Electrons in a silicon (100) inversion layer at 300 K are modelled in a triangular well whose field grows with the sheet density $N_s$. Two valleys form the ladder 0, 1, …; the other four form the primed ladder. Each subband has a density of states proportional to $g\,m_d$, where $g$ is the number of valleys and $m_d$ the in-plane mass: 0.192 $m_0$ (unprimed) or 0.418 $m_0$ (primed).

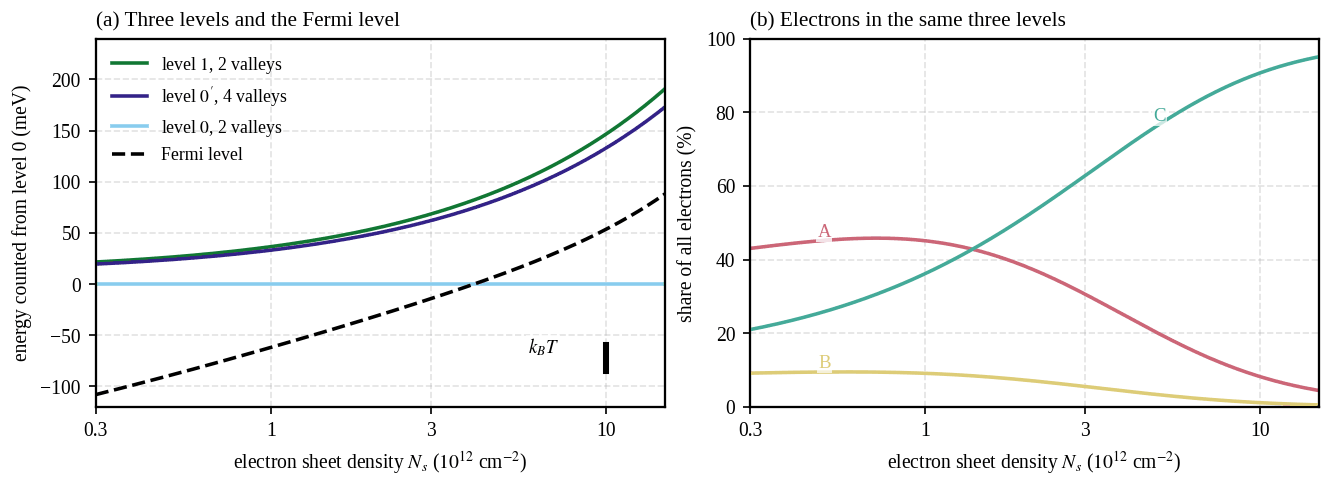

**1. Which levels do A, B and C represent?**

At the right edge the Fermi level lies above level 0 alone, so the dominant C is level 0. At the left edge levels 0′ and 1 almost coincide, so their populations differ mainly through $g\,m_d$, by $(4\times0.418)/(2\times0.192)\approx4.4$. The larger share, A, is therefore 0′, and B is level 1.

**2. What splitting makes A and C equal?**

For Boltzmann statistics, the splitting must offset the density-of-states ratio: $k_BT\ln4.4\approx38$ meV. Carry the density of the A–C crossing over to panel (a): the gap between 0′ and 0 is slightly larger there. Level 0 is already weakly degenerate, so it holds a little less than its Boltzmann population.

**3. Why does A rise at first, although 0′ is moving away from 0?**

Add the three shares at the left edge: about a quarter of the electrons are missing. They occupy higher subbands. As the ladders spread, these recede from level 0 faster than 0′ does, so their share shrinks: where A peaks, only about a seventh is missing. Both A and C gain from this, while the ratio A/C falls.

**4. Can adding electrons to the layer remove them from 0′?**

Yes. Multiply A by $N_s$, in units of $10^{12}$ cm⁻²: at 5 it gives about 1.0, at 15 only about 0.7. In panel (a), the distance from the Fermi level up to 0′ widens over this range by roughly 10 meV, and $e^{-10/26}\approx0.7$ accounts for the loss. In a fixed well, a rising Fermi level could only fill 0′ further. Here the added charge also strengthens the field, and 0′ outruns the Fermi level.

A run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
